# Relaxation-controlled moisture uptake and its three-halves power onset

## Model and conventions

A polymer slab occupies $-h\le x\le h$, so $h$ is the **half** thickness. Its edges are sealed and its thickness is constant. It is dry until $t=0$, when both faces are exposed to air of constant temperature and humidity. The water concentration $C(x,t)$, a mass per volume, obeys two premises.

1. Inside the slab, water diffuses with a constant coefficient $D$: $\partial C/\partial t=D\,\partial^2C/\partial x^2$.
2. At each face, the polymer relaxes towards the equilibrium concentration $C_\infty$ with a constant rate $k$: $dC_s/dt=k(C_\infty-C_s)$, with $C_s(0)=0$.

The second premise gives the boundary condition

$$C(\pm h,t)=C_s(t)=C_\infty\left(1-e^{-kt}\right).$$

The absorbed mass per unit slab area is $M=\int_{-h}^{h}C\,dx$, and its equilibrium value is $M_\infty=2hC_\infty$. We use the dimensionless variables

$$\xi=\frac{x}{h},\qquad \theta=\frac{Dt}{h^2},\qquad \psi=\frac{kh^2}{D},\qquad c=\frac{C}{C_\infty},\qquad m=\frac{M}{M_\infty}.$$

The parameter $\psi$ is the diffusion time $h^2/D$ divided by the relaxation time $1/k$. Since $kt=\psi\theta$, the surface value is $c_s(\theta)=1-e^{-\psi\theta}$. A prime denotes $d/d\theta$.

## Problem 1. From surface history to uptake

*Express the uptake $m(\theta)$ as an integral over the surface history $c_s(\theta)$.*

**Solution.** The diffusion equation becomes $\partial c/\partial\theta=\partial^2c/\partial\xi^2$. Take its Laplace transform in $\theta$, with variable $s$ and a tilde for transformed functions. The slab starts dry, so $s\tilde c=\partial^2\tilde c/\partial\xi^2$. The solution that equals $\tilde c_s$ at both faces is

$$\tilde c=\tilde c_s\,\frac{\cosh(\sqrt s\,\xi)}{\cosh\sqrt s}.$$

The uptake is the average of $c$ over the thickness:

$$\tilde m=\int_0^1\tilde c\,d\xi=\tilde g\,\tilde c_s,\qquad \tilde g(s)=\frac{\tanh\sqrt s}{\sqrt s}.$$

By the convolution theorem,

$$m(\theta)=\int_0^\theta g(u)\,c_s(\theta-u)\,du. \tag{1}$$

The kernel $g(u)$ weights the surface concentration that prevailed a time $u$ earlier. It contains the diffusion, and $c_s$ contains the relaxation.

## Problem 2. The diffusion kernel

*Find one series for $g$ suited to long times and one suited to short times. Then find the uptake $f(\theta)$ that follows a sudden step of the surface to $C_\infty$.*

**Solution.** The function $\tilde g$ has simple poles at $s=-a_n$, each with residue 2. Its partial-fraction expansion is

$$\frac{\tanh\sqrt s}{\sqrt s}=\sum_{n=0}^\infty\frac{2}{s+a_n},\qquad a_n=\frac{(2n+1)^2\pi^2}{4}. \tag{2}$$

Inverting term by term gives

$$g(\theta)=2\sum_{n=0}^\infty e^{-a_n\theta}, \tag{3}$$

so $g$ is positive and strictly decreasing. The left side of (2) expands as $1-s/3+\dots$, and comparing powers of $s$ gives two sums:

$$\sum_{n=0}^\infty\frac{2}{a_n}=1,\qquad \sum_{n=0}^\infty\frac{2}{a_n^2}=\frac13. \tag{4}$$

For short times, write $\tanh\sqrt s=1+2\sum_{j\ge1}(-1)^je^{-2j\sqrt s}$. The inverse transform of $e^{-2j\sqrt s}/\sqrt s$ is $e^{-j^2/\theta}/\sqrt{\pi\theta}$, so

$$g(\theta)=\frac{1}{\sqrt{\pi\theta}}\left[1+2\sum_{j=1}^\infty(-1)^je^{-j^2/\theta}\right].$$

The terms of this series alternate in sign and decrease in size. The sum therefore lies between successive partial sums:

$$\frac{1-2e^{-1/\theta}}{\sqrt{\pi\theta}}\le g(\theta)\le\frac{1}{\sqrt{\pi\theta}}. \tag{5}$$

Setting $c_s=1$ in (1) gives the step response, which we call Fickian uptake:

$$f(\theta)=\int_0^\theta g(u)\,du=1-\sum_{n=0}^\infty\frac{2}{a_n}e^{-a_n\theta}. \tag{6}$$

By (5), it starts as $f\simeq2\sqrt{\theta/\pi}$, a square root of time. Because $f''=g'<0$, Fickian uptake is concave at every time.

## Problem 3. The full uptake curve

*Evaluate (1) for the relaxing surface.*

**Solution.** Insert (3) and $c_s=1-e^{-\psi\theta}$. For $\psi\ne a_n$, mode $n$ contributes

$$2\int_0^\theta e^{-a_nu}\left[1-e^{-\psi(\theta-u)}\right]du=\frac{2\left(1-e^{-a_n\theta}\right)}{a_n}-\frac{2\left(e^{-\psi\theta}-e^{-a_n\theta}\right)}{a_n-\psi}.$$

The constant terms add up to 1 by (4). The terms in $e^{-\psi\theta}$ are summed with (2) at $s=-\psi$, which gives $\sum_n2/(a_n-\psi)=\tan\sqrt\psi/\sqrt\psi$. Collecting the remaining terms yields

$$m(\theta)=1-\frac{\tan\sqrt\psi}{\sqrt\psi}\,e^{-\psi\theta}+\sum_{n=0}^\infty\frac{2\psi\,e^{-a_n\theta}}{a_n(a_n-\psi)}. \tag{7}$$

The integral (1) is continuous in $\psi$, so at $\psi=a_n$ the uptake is the limit of (7). For every $\psi>0$, $m$ tends to 1 at long times.

## Problem 4. The three-halves power onset

*Find the leading behaviour of $m$ at early times, and bound its error.*

**Solution.** For $\theta\ll1$, (5) gives $g(u)\simeq1/\sqrt{\pi u}$. For $\psi\theta\ll1$, the surface concentration rises as a linear ramp, $c_s\simeq\psi\theta$. With both replacements, (1) becomes

$$m_0=\int_0^\theta\frac{\psi(\theta-u)}{\sqrt{\pi u}}\,du=\frac{\psi}{\sqrt\pi}\left(2-\frac23\right)\theta^{3/2}=\frac{4\psi}{3\sqrt\pi}\,\theta^{3/2}.$$

In dimensional form the onset law is

$$\boxed{\frac{M}{M_\infty}\simeq m_0=\frac{4k}{3h}\sqrt{\frac{D}{\pi}}\;t^{3/2}}\qquad\left(kt\ll1,\quad \frac{Dt}{h^2}\ll1\right). \tag{8}$$

The exponent is the sum of two parts. The surface concentration grows as $t$, and integrating the diffusion kernel supplies a further $t^{1/2}$.

To bound the error, split the difference into one integral for each replacement:

$$m_0-m=\int_0^\theta\frac{\psi(\theta-u)-c_s(\theta-u)}{\sqrt{\pi u}}\,du+\int_0^\theta\left[\frac{1}{\sqrt{\pi u}}-g(u)\right]c_s(\theta-u)\,du.$$

For $y\ge0$ we have $0\le y-(1-e^{-y})\le y^2/2$. The first integral therefore lies between zero and

$$\int_0^\theta\frac{\psi^2(\theta-u)^2}{2\sqrt{\pi u}}\,du=\frac{8\psi^2}{15\sqrt\pi}\,\theta^{5/2}=\frac25\,\psi\theta\,m_0.$$

In the second integral, (5) and $u\le\theta$ put the bracket between zero and $2e^{-1/\theta}/\sqrt{\pi u}$. Since $c_s(\theta-u)\le\psi(\theta-u)$, that integral lies between zero and $2e^{-1/\theta}m_0$. Together,

$$0\le1-\frac{m}{m_0}\le\frac25\,kt+2e^{-h^2/(Dt)}. \tag{9}$$

The onset law is thus an upper bound on the uptake, and its relative error vanishes as $t\to0$ for every $\psi$. Its coefficient contains $k$ and $D$ in the product $k\sqrt D$, so (8) by itself cannot separate them.

## Problem 5. The sigmoidal shape

*Show that the uptake, plotted against time, has one inflection point and no more.*

**Solution.** Differentiate (1), using $c_s(0)=0$ and $c_s'=\psi(1-c_s)$:

$$m'=\psi\int_0^\theta g(u)\,e^{-\psi(\theta-u)}\,du=\psi\,(f-m). \tag{10}$$

The integral is positive, so the uptake rises steadily and stays below the Fickian curve. The rate $m'$ vanishes at $\theta=0$, where $f=m=0$. It also tends to zero at long times, where $f$ and $m$ both tend to 1. It therefore has a maximum in between, at which $m''=0$.

Differentiating (10) twice gives

$$m''=\psi\,(g-m'),\qquad m'''=\psi\,(g'-m'').$$

At any zero of $m''$, the third derivative equals $\psi g'$, which is negative by (3). Every zero of $m''$ is therefore a crossing from positive to negative values. Two such crossings would need an upward crossing between them, so there is a single zero.

The curve starts with zero slope, is convex up to the inflection, and is concave from there to saturation: it is sigmoidal. The inflection lies where $m'=g$. On a plot against $\sqrt t$, the curve starts as a cube, whereas Fickian uptake starts as a straight line.

## Problem 6. The relaxation-controlled limit

*Show that the uptake follows the surface concentration when $\psi\ll1$, and bound the difference.*

**Solution.** Define the gap $\delta=c_s-m$. Subtracting (10) from $c_s'=\psi(1-c_s)$ gives

$$\delta'+\psi\delta=\psi\,(1-f),\qquad\delta(0)=0,$$

with the solution

$$\delta(\theta)=\psi\int_0^\theta e^{-\psi(\theta-u)}\left[1-f(u)\right]du.$$

The integrand is positive, and the exponential is at most 1. By (6) and (4), $\int_0^\infty(1-f)\,du=\sum_n2/a_n^2=1/3$. At every time, therefore,

$$0\le\left(1-e^{-kt}\right)-\frac{M}{M_\infty}\le\frac{kh^2}{3D}. \tag{11}$$

For slow relaxation this gives

$$\boxed{\frac{M}{M_\infty}\simeq1-e^{-kt}}\qquad\left(\frac{kh^2}{D}\ll1\right). \tag{12}$$

Neither $D$ nor $h$ appears in (12). In this limit the main rise of the curve fixes $k$, and the coefficient of (8) then fixes $D$ for a known $h$.

The bound (11) is a fraction of $M_\infty$, not of the current uptake. At early times, (8) gives $m/c_s\simeq\tfrac43\sqrt{\theta/\pi}$, which tends to zero. However small $\psi$ is, the curve therefore begins with the three-halves power, and (12) overestimates that beginning by a growing factor as $t\to0$.

## Problem 7. A polyimide film in humid air

*A dry polyimide film of thickness $L$ = 10 µm is exposed to 60 % relative humidity. Represent it by the model above with three assumed parameters: $D$ = 0.1 µm²/s, $k$ = 0.0002 s⁻¹, and a saturation concentration $C_{\rm sat}$ = 40 kg/m³. Assume also that $C_\infty$ equals $C_{\rm sat}$ times the relative humidity. The results belong to this model film and are not measured properties of polyimide.*

*(a) For a free film exposed on both faces, find the equilibrium uptake and the controlling process. (b) Compare the full curve with its two limits. (c) Repeat for the film bonded to an impermeable wafer, with the same parameters. (d) Find the diffusion coefficient that a Fickian reading of the half-uptake time would give in each case.*

**Solution.**

**(a)** The equilibrium concentration is $C_\infty$ = 24 kg/m³, so $M_\infty=LC_\infty$ = 0.240 g/m². The half thickness is $h=L/2$ = 5.0 µm. The diffusion time is $h^2/D$ = 250 s and the relaxation time is $1/k$ = 5000 s, giving $\psi$ = 0.050.

By (11), the simple exponential (12) differs from the full curve by at most 1.67 % of $M_\infty$. The uptake of the model film is relaxation-controlled.

**(b)** Write the onset law as $m_0=(t/t_0)^{3/2}$, where

$$t_0=\left(\frac{9\pi h^2}{16k^2D}\right)^{1/3}.$$

Here $t_0$ = 2227 s. The table gives $M/M_\infty$, with the series (7) summed from $n=0$ to 20.

| Time (s) | Full curve (7) | Onset law (8) | Relaxation limit (12) |
|---|---|---|---|
| 10 | 3.01 × 10⁻⁴ | 3.01 × 10⁻⁴ | 0.00200 |
| 50 | 0.00335 | 0.00336 | 0.00995 |
| 250 | 0.0340 | 0.0376 | 0.0488 |
| 1000 | 0.167 | 0.301 | 0.181 |
| 5000 | 0.626 | 3.36 | 0.632 |
| 15000 | 0.949 | 17.5 | 0.950 |

Between the first two rows, the slope of $\ln m$ against $\ln t$ is 1.498. At 50 s, (9) limits the shortfall from the onset law to 1.75 %, and the full curve gives 0.42 %. In the last two rows both conditions of (8) are violated, and its value exceeds 1.

The relaxation limit is too large by a factor of 6.65 in the first row. Its largest gap from the full curve is 1.54 % of $M_\infty$, within the bound found in (a).

The full curve starts along the onset law, with slope 3/2 on logarithmic axes, bends away from it around the diffusion time $h^2/D$, and has nearly joined the relaxation limit by the relaxation time $1/k$. The plot shows all three against time for the free film, with $h$ = 5.0 µm, $D$ = 0.1 µm²/s and $k$ = 0.0002 s⁻¹. Both approximations lie above the full curve, as (9) and (11) require.

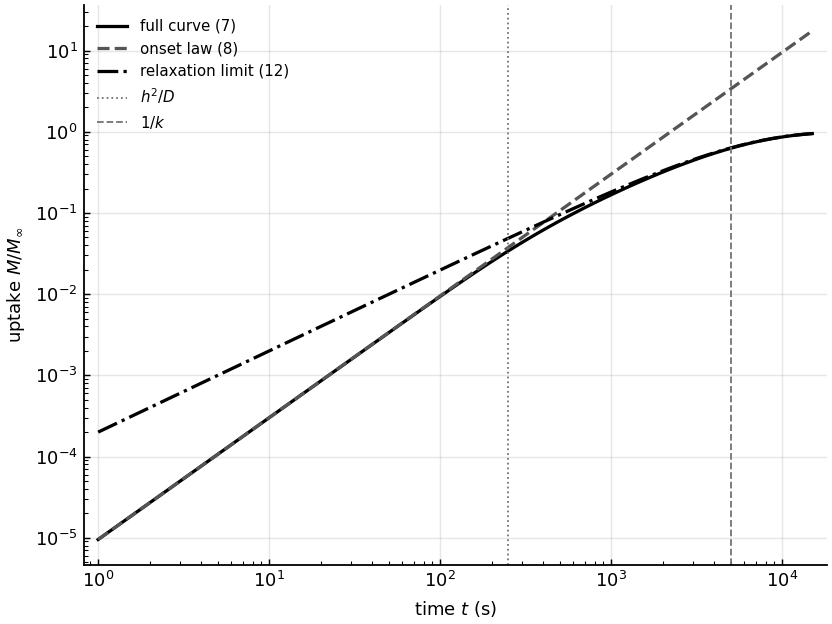

Solving $m''=0$ with (7) puts the inflection at 382 s, where the film holds 5.82 % of its final uptake. The convex part of the sigmoid thus covers less than a tenth of the rise. Half uptake is reached at $t_{1/2}$ = 3550 s, compared with $\ln2/k$ = 3466 s from (12).

**(c)** By symmetry, no water crosses the midplane of the free slab. An impermeable wafer imposes the same zero-flux condition, so the bonded film is one half of a slab with $h=L$. Its equilibrium uptake is still $LC_\infty$, but $\psi$ is four times larger, at 0.20.

By (8), the early uptake is halved. The bound (11) rises to 6.67 % of $M_\infty$, and (7) gives $t_{1/2}$ = 3815 s. Sealing one face lengthens the half-uptake time by a factor of 1.07. Fickian uptake depends on time through $Dt/h^2$, so it would give a factor of 4.

**(d)** The Fickian curve (6) reaches $1/2$ at $\theta_{1/2}$ = 0.1967. Reading a half-uptake time with that curve gives the apparent coefficient

$$D_{\rm app}=\frac{\theta_{1/2}\,h^2}{t_{1/2}}.$$

The result is 0.00139 µm²/s for the free film and 0.00516 µm²/s for the bonded film. These are smaller than the model's $D$ by factors of 72.2 and 19.4, although both films have the same $D$. In the limit $\psi\to0$, $D_{\rm app}$ approaches $\theta_{1/2}kh^2/\ln2$, so the Fickian reading reflects the relaxation rate and the thickness instead of the diffusion coefficient.